# Disc-shaped interstitial cluster: critical radius and barrier

**Result to derive.** A flat circular cluster of self-interstitials has rim free energy $\lambda$ per length, fault free energy $\gamma$ per area and $s$ interstitials per area. At temperature $T$ and interstitial supersaturation $S$,

$$
r^*=\frac{\lambda}{s\,kT\ln S-\gamma},\qquad
G^*=\frac{\pi\lambda^2}{s\,kT\ln S-\gamma},\qquad
\text{provided } s\,kT\ln S>\gamma .
$$

If $s\,kT\ln S\le\gamma$, the free energy rises with radius at every radius, and no disc can grow with falling free energy.

## 1. Premises and conventions

The host is crystalline silicon, self-implanted below amorphisation. The implanted atoms are silicon too, so interstitials, cluster atoms and host atoms are one species.

- **P1. Fixed $T$ and pressure.** The relevant potential is the Gibbs free energy. Energies are per particle, and $k$ is Boltzmann's constant.
- **P2. Dilute interstitials.** There are $N$ identical, non-interacting interstitials on $M$ equivalent sites, with $N\ll M$.
- **P3. Zero of free energy.** An atom at a surface kink site counts as zero. Taking it away reproduces the same surface, so its free energy is that of one atom of the bulk crystal.
- **P4. Flat disc.** The cluster has radius $r$, area $\pi r^2$ and perimeter $2\pi r$. It holds $n=s\pi r^2$ interstitials, with constant $s$.
- **P5. Constant coefficients.** $\lambda>0$ and $\gamma\ge 0$ depend on neither $r$ nor the direction of the rim. $\gamma$ is the total fault free energy per area of disc, counted once and not once per face.
- **P6. Large reservoir.** $N$ and $M$ tend to infinity at fixed $N/M$ while $n$ stays finite. One disc then leaves $S$ unchanged.
- **P7. Fixed place.** $G(r)$ is the work to form a disc at a given centre and in a given orientation. The entropy of choosing the place is not part of it.

Supersaturation is $S=C/C_{\rm eq}$. Here $C$ is the concentration of dissolved interstitials, and $C_{\rm eq}$ is its value in equilibrium with the surface kinks at the same $T$ and pressure.

## 2. Chemical potential of a dissolved interstitial

Let $g_f$ be the free energy to move one atom from a kink to a given interstitial site, without the entropy of choosing that site. There are $\binom{M}{N}$ arrangements, so

$$
G_{\rm sol}(N)=N g_f-kT\ln\binom{M}{N}.
$$

The last interstitial added contributes

$$
G_{\rm sol}(N)-G_{\rm sol}(N-1)=g_f-kT\ln\frac{\binom{M}{N}}{\binom{M}{N-1}} .
$$

The factorials cancel except for one factor above and one below:

$$
\frac{\binom{M}{N}}{\binom{M}{N-1}}=\frac{M-N+1}{N}.
$$

For a large system (P6) that is dilute (P2), this ratio becomes $M/N$. Hence

$$
\mu=g_f+kT\ln\frac{N}{M}.
$$

In equilibrium with the kinks, moving an atom between a kink and the solution costs nothing. By P3 this means $\mu=0$, so

$$
\frac{N_{\rm eq}}{M}=e^{-g_f/kT}.
$$

Insert $g_f=-kT\ln(N_{\rm eq}/M)$. The site number $M$ cancels:

$$
\mu=kT\ln\frac{N}{N_{\rm eq}}=kT\ln S .
$$

The unknown $g_f$ has gone into $C_{\rm eq}$. For $S>1$ each dissolved interstitial stores a free energy $kT\ln S$ relative to the crystal.

## 3. Free energy of forming a disc

Build the disc in two steps.

1. **Remove $n$ interstitials from solution and put their atoms on kinks.** By P6, $\mu$ keeps its value during the removal. The change is $-n\mu=-n\,kT\ln S$.
2. **Take $n$ atoms from kinks and insert them as a disc.** By P3 the atoms start at zero. What remains is the excess of the disc over perfect crystal:

$$
E(r)=2\pi r\lambda+\pi r^2\gamma .
$$

The sum does not depend on the path, because free energy is a state function:

$$
G(r)=2\pi r\lambda+\pi r^2\gamma-s\pi r^2\,kT\ln S .
$$

Both area terms scale as $r^2$. Collect them in the net driving force per area

$$
\Delta=s\,kT\ln S-\gamma ,
$$

which gives

$$
G(r)=2\pi\lambda r-\pi\Delta r^2 .
$$

Units: $\lambda$ is energy per length and $\Delta$ is energy per area. So $\lambda/\Delta$ is a length and $\lambda^2/\Delta$ an energy.

## 4. Critical radius and barrier

Differentiate:

$$
\frac{dG}{dr}=2\pi(\lambda-\Delta r),\qquad \frac{d^2G}{dr^2}=-2\pi\Delta .
$$

**Case $\Delta\le 0$.** Then $-\Delta r\ge 0$, and $dG/dr\ge 2\pi\lambda>0$ for every $r\ge0$. There is no stationary radius. Enlarging any disc costs free energy.

**Case $\Delta>0$.** The slope vanishes at one radius,

$$
r^*=\frac{\lambda}{\Delta}=\frac{\lambda}{s\,kT\ln S-\gamma}.
$$

The second derivative is negative, so this is a maximum. Its height is

$$
G^*=2\pi\lambda\frac{\lambda}{\Delta}-\pi\Delta\frac{\lambda^2}{\Delta^2}
=\frac{2\pi\lambda^2}{\Delta}-\frac{\pi\lambda^2}{\Delta}
=\frac{\pi\lambda^2}{s\,kT\ln S-\gamma}.
$$

Completing the square shows the whole curve:

$$
G(r)=G^*-\pi\Delta\,(r-r^*)^2 .
$$

Three readings follow.

- For $r<r^*$, growth raises $G$ and shrinkage lowers it.
- For $r>r^*$, growth lowers $G$.
- $G$ returns to zero at $r=2r^*$, where the disc holds $4n^*$ interstitials.

The barrier also equals $G^*=\pi\lambda r^*$. This is half the rim free energy $2\pi\lambda r^*$ of the critical disc. The area terms repay the other half.

**Threshold.** The condition $\Delta>0$ solved for $S$ reads

$$
S>S_{\min}=\exp\!\left(\frac{\gamma}{s\,kT}\right).
$$

For $\gamma>0$, $S>1$ is therefore not sufficient. The gain per interstitial, $kT\ln S$, has to exceed the fault cost per interstitial, $\gamma/s$. As $S$ falls towards $S_{\min}$, $\Delta\to0^+$, and both $r^*$ and $G^*$ diverge.

## 5. The same barrier counted in interstitials

Put $r=\sqrt{n/(\pi s)}$ into $G(r)$:

$$
G(n)=2\lambda\sqrt{\frac{\pi n}{s}}-\frac{\Delta}{s}\,n .
$$

The critical size is

$$
n^*=\pi s\,r^{*2}=\frac{\pi s\lambda^2}{\Delta^2}.
$$

The cost of adding one interstitial to a disc, with $n$ treated as continuous, is

$$
\frac{dG}{dn}=\lambda\sqrt{\frac{\pi}{sn}}-\frac{\Delta}{s}
=\frac{1}{s}\left(\gamma+\frac{\lambda}{r}\right)-kT\ln S .
$$

The second form uses $\sqrt{\pi/(sn)}=1/(sr)$. Setting $dG/dn=0$ gives the supersaturation at which a disc of radius $r$ neither gains nor loses free energy by exchange:

$$
S(r)=\exp\!\left[\frac{\gamma+\lambda/r}{s\,kT}\right].
$$

$S(r)$ falls as $r$ grows and tends to $S_{\min}$ for $r\to\infty$. Let two discs share one reservoir whose $S$ lies between their two values of $S(r)$. The smaller disc then has $S(r)>S$ and lowers its free energy by losing interstitials. The larger has $S(r)<S$ and lowers its free energy by gaining them. This is the driving force for coarsening.

**Response to supersaturation.** At fixed $T$, $\lambda$, $\gamma$ and $s$, differentiate $G^*=\pi\lambda^2/\Delta$ with $d\Delta=s\,d\mu$:

$$
\frac{\partial G^*}{\partial\mu}=-\frac{\pi s\lambda^2}{\Delta^2}=-n^* .
$$

Since $d\mu=kT\,d\ln S$, the barrier falls at the rate $n^*kT$ per unit of $\ln S$.

## 6. What the barrier means for capture and emission

Two further premises are needed. Discs are far apart and internally relaxed, and they change size by capture or emission of single interstitials. The number of places open to a disc does not depend on $n$.

Consider a hypothetical equilibrium of discs at held $\mu$. The grand canonical weight of a disc of $n$ interstitials at a given place, relative to no disc there, is

$$
\exp\!\left[-\frac{E(n)-n\mu}{kT}\right]=\exp\!\left[-\frac{G(n)}{kT}\right].
$$

The disc densities $c_n$ are proportional to these weights. Let $\beta_n$ be the capture rate of a disc of size $n$, and $\varepsilon_{n+1}$ the emission rate of a disc of size $n+1$. Detailed balance requires $c_n\beta_n=c_{n+1}\varepsilon_{n+1}$, so

$$
\frac{\beta_n}{\varepsilon_{n+1}}=\exp\!\left[-\frac{G(n+1)-G(n)}{kT}\right].
$$

Take the rates to depend on $T$, $S$ and disc size, but not on how many other discs exist. The ratio then holds away from that equilibrium as well. Capture wins on the link between $n$ and $n+1$ exactly when $G(n+1)<G(n)$.

For $\Delta\le0$,

$$
G(n+1)-G(n)=2\lambda\sqrt{\frac{\pi}{s}}\left(\sqrt{n+1}-\sqrt n\right)-\frac{\Delta}{s}>0
$$

for every $n$. Emission wins on every link, which is the kinetic form of the threshold.

## 7. Why the circular outline sets the barrier

Let a planar cluster have area $A$ and perimeter $P$. The isoperimetric inequality states $P^2\ge4\pi A$, with equality for the circle. Write $P=2q\sqrt{\pi A}$ with $q\ge1$. If the cluster keeps its shape while growing, $q$ is constant and

$$
G(A)=2q\lambda\sqrt{\pi A}-\Delta A .
$$

For $\Delta>0$ the slope $q\lambda\sqrt{\pi/A}-\Delta$ vanishes at $A^*=\pi q^2\lambda^2/\Delta^2$. There

$$
G^*_q=\frac{2\pi q^2\lambda^2}{\Delta}-\frac{\pi q^2\lambda^2}{\Delta}=q^2\,\frac{\pi\lambda^2}{\Delta}.
$$

With a direction-independent $\lambda$, the circle thus has the lowest barrier among outlines of fixed shape. For a square, $P=4\sqrt A$ gives $q^2=4/\pi$ and $G^*_q=4\lambda^2/\Delta$. The threshold $\Delta>0$ does not contain $q$ and is the same for all these shapes.

## 8. Numerical illustration

Silicon self-implanted below amorphisation is held at 700 °C, so $T=$ 973.15 K and $kT=$ 0.0839 eV. The disc is a model cluster with these assumed parameters:

| Quantity | Assumed value |
|---|---|
| supersaturation $S$ | 100 |
| rim free energy $\lambda$ | 3 eV/nm |
| fault free energy $\gamma$ | 0.4 eV/nm² |
| interstitials per area $s$ | 15 nm⁻² |

**Threshold.** $S_{\min}=\exp[\gamma/(s\,kT)]=$ 1.37. The assumed $S$ lies above it, so a critical radius exists.

**Driving force.** The supersaturation supplies $s\,kT\ln S=$ 5.79 eV/nm². After the fault cost, $\Delta=$ 5.39 eV/nm² remains.

**Critical disc.**

$$
r^*=\frac{\lambda}{\Delta},\qquad n^*=\pi s r^{*2},\qquad G^*=\frac{\pi\lambda^2}{\Delta}
$$

give $r^*=$ 0.556 nm, $n^*=$ 14.6 and $G^*=$ 5.24 eV. In thermal units, $G^*/kT=$ 62.5.

The maximum of $G(r)$ moves to a larger radius and becomes higher when $S$ is lowered from 100 to the middle value. For the lowest $S$, which lies below $S_{\min}$, there is no maximum and $G$ rises throughout. All three curves of $G(r)$ against disc radius hold the temperature at 700 °C, with $\lambda=$ 3 eV/nm, $\gamma=$ 0.4 eV/nm² and $s=$ 15 nm⁻².

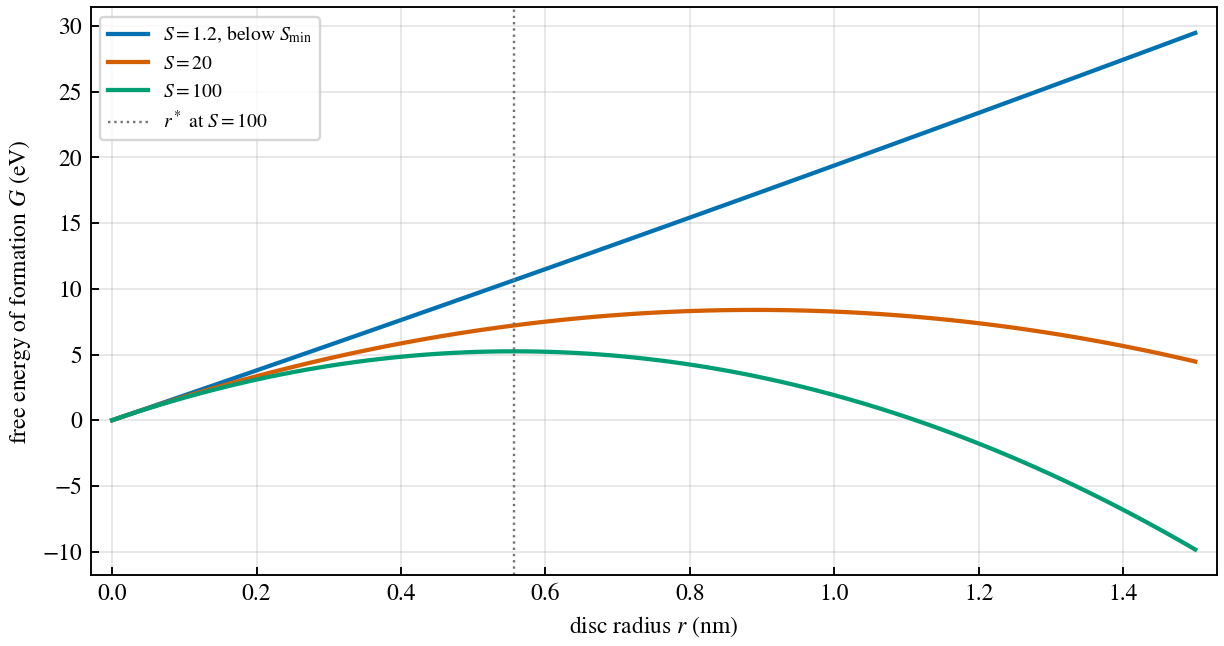

**Balance at the top of the barrier.**

| Contribution at $r^*$ | Value (eV) |
|---|---|
| rim, $2\pi r^*\lambda$ | 10.5 |
| fault, $\pi r^{*2}\gamma$ | 0.389 |
| interstitials taken from solution, $-n^*kT\ln S$ | −5.63 |
| sum, $G^*$ | 5.24 |

**Whole numbers of interstitials.** $G(n)$ has a single maximum, so its largest value over whole $n$ lies at one of the two neighbours of $n^*$. These are $n=$ 14 and $n=$ 15, where $G$ lies below $G^*$ by 2.1 meV and 1.1 meV. Both differences are smaller than $kT$. Counting whole interstitials therefore shifts the barrier of this model by less than $kT$.

**Response.** A small rise in $\ln S$ lowers the barrier at the rate $n^*kT=$ 1.22 eV per unit of $\ln S$.

These values belong to the model disc with the assumed $S$, $\lambda$, $\gamma$ and $s$. For this disc, growth lowers the free energy once the radius exceeds 0.556 nm; below that radius, shrinkage does.